Dear colleague,

The thickness fringes in your rocking curve have an angular period fixed by two things: how fast the depth phase of the diffracted wave changes with the angle of incidence, and the depth separation of the two waves that interfere. I derive the first for any coplanar Bragg reflection. I then find the second for a layer that scatters alone and for a GaAs cap above an InGaAs well. The two separations differ by half the well thickness.

1. PREMISES AND CONVENTIONS

(a) The x axis lies in the surface and the z axis points into the crystal, with z = 0 at the surface. The incident wave, the diffracted wave and the reciprocal lattice vector h lie in the xz plane.

(b) Waves are written exp(iK·r). Both wave vectors have the vacuum length k = 2π/λ, so refraction is left out.

(c) Each volume element scatters the incident wave once. Absorption in the cap and the well is left out. In the substrate a vanishingly small damping makes the depth integral converge.

(d) Of the scattering density I keep the Fourier component that belongs to h. The layers are uniform in x, and the well is strained to the in-plane lattice of the cap and substrate, so hx is the same at every depth. The phase of this Fourier component is continuous across the interfaces.

(e) The crystal is rocked in a fixed incident beam, and the detector accepts every exit angle of the diffracted wave. A rotation of the crystal by some angle therefore changes the glancing angle of incidence α by the same amount.

(f) The diffracted wave leaves through the surface by which the incident wave entered (Bragg geometry). Its glancing exit angle is β, with sin β > 0. Its direction cosine with the inward normal is γₕ = −sin β, hence |γₕ| = sin β.

(g) The period is taken to first order in the angular distance from the Bragg angle of the cap.

2. THE DEPTH PHASE

The components of the two wave vectors are

K₀ = k (cos α, sin α),
Kₕ = k (cos β, −sin β).

Their scalar product is k² (cos α cos β − sin α sin β) = k² cos(α + β). The beam is therefore deflected by the angle α + β. At the Bragg condition this deflection is 2θ_B.

An element at r receives the phase K₀·r from the incident wave, h·r from the lattice and −Kₕ·r from the path to the distant detector. Integration over x leaves a wave for which the x components cancel:

Kₕx = K₀x + hx.

What remains is a phase qz that grows with depth, where

q = K₀z + hz − Kₕz.

The value q = 0 is the Bragg condition of the cap, because then Kₕ = K₀ + h holds in both components.

Now let α vary. The conserved x component and the fixed length k give

Kₕx = k cos α + hx,
Kₕz = −√(k² − Kₕx²).

Inserted into q, this is

q(α) = k sin α + hz + √(k² − (k cos α + hx)²).

The derivative of the first term is k cos α. For the root, the chain rule gives (−Kₕx/√(k² − Kₕx²)) · (−k sin α). With Kₕx = k cos β and √(k² − Kₕx²) = k sin β, this equals k sin α cos β / sin β. The sum is

dq/dα = k (cos α sin β + sin α cos β) / sin β = k sin(α + β) / sin β.

At the Bragg angle of the cap, α + β = 2θ_B, so

dq/dα = (2π/λ) sin(2θ_B) / |γₕ|.   (A)

The exit angle enters because β changes while the crystal is rocked.

3. FROM PHASE TO ANGLE

Suppose that two waves interfere with a relative phase qD + constant, where D is a length. One fringe is a change of this phase by 2π, so Δq = 2π/D. Division by (A) gives the angular period

Δα = λ |γₕ| / (D sin 2θ_B).   (B)

In a symmetric reflection the planes are parallel to the surface, so hx = 0 and α = β = θ_B. Then |γₕ| = sin θ_B and sin 2θ_B = 2 sin θ_B cos θ_B, which reduces (B) to

Δα = λ / (2 D cos θ_B).   (C)

These angles are in radians. It remains to find D.

4. A LAYER THAT SCATTERS ALONE

Let a layer of thickness t be the sole scatterer, and let C collect the factors common to all depths. Its amplitude is

E = C ∫₀ᵗ exp(iqz) dz = C [exp(iqt) − 1] / (iq).

The two terms in the bracket carry the phases of the bottom face, qt, and of the top face, 0. Their relative phase grows as qt, so D = t. The intensity is

|E|² = |C|² [sin(qt/2) / (q/2)]².

Its zeros lie at q = 2πm/t with m = ±1, ±2, and so on. Neighbouring zeros on one side of the main peak are 2π/t apart. The value m = 0 is missing from the list because there the intensity has its main maximum |C|²t². With D = t, (B) reads

Δα = λ |γₕ| / (t sin 2θ_B),

and (C) reads Δα = λ / (2 t cos θ_B).

5. A CAP ABOVE A WELL

Your structure has three scatterers: a cap of thickness t, a well of thickness w, and a thick substrate with the same lattice as the cap. The cap and substrate have the same scattering strength. That of the well is r times as large, with r real.

In the well the z component of the reciprocal lattice vector is hz + δ. The phase there grows at the rate

p = q + δ.

The phase is qt at the top of the well and qt + pw at its bottom. The three depth integrals are as follows.

Cap: ∫₀ᵗ exp(iqz) dz = (i/q) [1 − exp(iqt)].

Well: r exp(iqt) ∫₀ʷ exp(ipu) du = −(i r/p) exp(iqt) [exp(ipw) − 1].

Substrate: exp(iqt + ipw) ∫₀^∞ exp(iqv − ηv) dv = exp(iqt + ipw) / (η − iq). For q ≠ 0 and η → 0⁺ this becomes (i/q) exp(iqt + ipw).

The cap and substrate terms together give (i/q) {1 + exp(iqt) [exp(ipw) − 1]}. The well term contains the same square bracket, so the sum is

E = (iC/q) {1 + exp(iqt) [exp(ipw) − 1] (1 − r q/p)}.

Next, take half of the well phase out of the square bracket:

exp(ipw) − 1 = 2i sin(pw/2) exp(ipw/2).

With the real quantities

B = 2 (1 − r q/p) sin(pw/2),
Θ = qt + pw/2 = q (t + w/2) + δw/2,

the amplitude takes the form

E = (iC/q) [1 + iB exp(iΘ)].   (D)

The first term is the wave that a crystal without a well would return, with its phase origin at the surface. The second is the change made by the well, with its phase origin at the middle of the well. If r = 1 and δ = 0, then 1 − r q/p = 0 and B vanishes. The fringes vanish with it: a cap on an identical lattice has no visible bottom face until the well marks it.

To read off the period, form the square modulus in (D). Since iB exp(iΘ) = −B sin Θ + iB cos Θ,

|qE/C|² = (1 − B sin Θ)² + B² cos² Θ = 1 + B² − 2B sin Θ.   (E)

For B > 0 this normalised intensity lies between (1 − B)² and (1 + B)². It touches the upper envelope (1 + B)² where sin Θ = −1. I define the fringe period as the distance between successive contacts with this envelope, within a range where B stays positive. This definition keeps the slow variation of B with q out of the period. From one contact to the next Θ changes by 2π, and Θ contains q with the factor t + w/2. Therefore

D = t + w/2.

For the cap above the well, the result is

Δα = λ |γₕ| / [(t + w/2) sin 2θ_B],   (F)

or λ / [(2t + w) cos θ_B] for a symmetric reflection. As w → 0 at fixed t, this period goes over into that of a layer scattering alone.

6. NUMBERS FOR YOUR STRUCTURE

Take a model of your sample with a cap of t = 200 nm and a wavelength of 0.154 nm. The cap and substrate have an assumed cubic lattice parameter of 0.565 nm. The well has an assumed thickness of 10 nm, an assumed plane spacing along z that is 1 percent larger than that of the cap, and an assumed strength ratio r = 1. The results below belong to this model.

For the symmetric 004 reflection the plane spacing of the cap is d = a/4 = 0.1412 nm. Bragg's law, sin θ_B = λ/(2d), gives θ_B = 33.03°.

If the cap scattered alone, its fringe period would be

λ / (2 t cos θ_B) = 94.7 arcsec.

With the well beneath it, D = 205 nm and the period is

λ / [(2t + w) cos θ_B] = 92.4 arcsec.

The second value can be tested without the linearisation of premise (g). For the symmetric reflection hx = 0 and hz = −2π/d, so

q(α) = 2k sin α − 2π/d.

With d_w the plane spacing in the well, δ = 2π/d − 2π/d_w = 0.440 nm⁻¹. The Bragg condition of the well, p = 0, lies at q = −δ, on the low-angle side of the substrate peak. Between the two Bragg conditions 0 < p < δ. Here δw/2 = 2.20 is smaller than π, so sin(pw/2) is positive. For r = 1 the other factor, 1 − q/p = δ/p, is positive too. Hence B > 0 throughout this interval, as the definition of the period requires.

Two successive contacts with the upper envelope in this interval have Θ = −π/2 − 2π and Θ = −π/2 − 4π. Solving these two conditions with the full q(α) puts them 147.9 arcsec and 240.2 arcsec below θ_B. Their separation is 92.4 arcsec. It differs from the linearised period by 0.06 percent.

The glancing angle α runs in the plot from 300 arcsec below θ_B up to θ_B, at fixed λ = 0.154 nm, t = 200 nm, w = 10 nm, r = 1 and a plane spacing in the well 1 percent larger than in the cap. The normalised intensity |qE/C|² oscillates between the envelopes (1 − B)² and (1 + B)², which both rise towards lower angles. The vertical lines mark the two contacts with the upper envelope found above, and the distance between them is the separation of 92.4 arcsec.

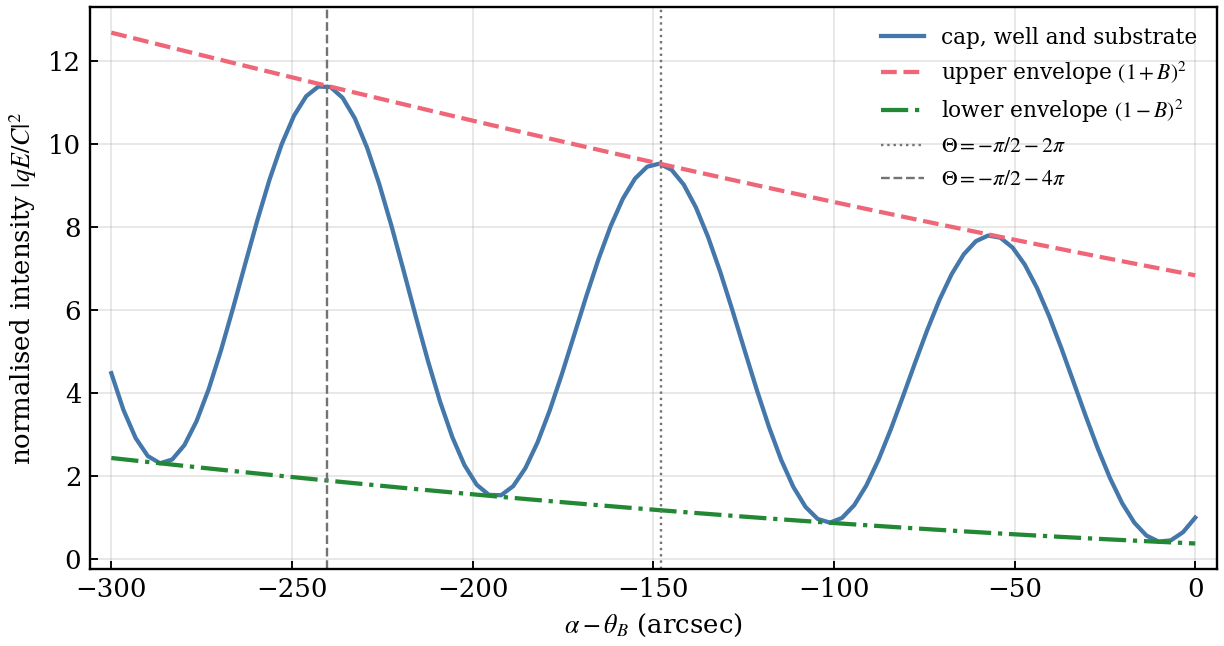

Put this separation into the formula for a layer scattering alone, and it returns a thickness of λ / (2 Δα cos θ_B) = 205.1 nm. That is the depth of the middle of the well. Subtracting w/2 = 5 nm gives 200.1 nm for the cap, in agreement with the thickness put into the model to within the linearisation difference just found.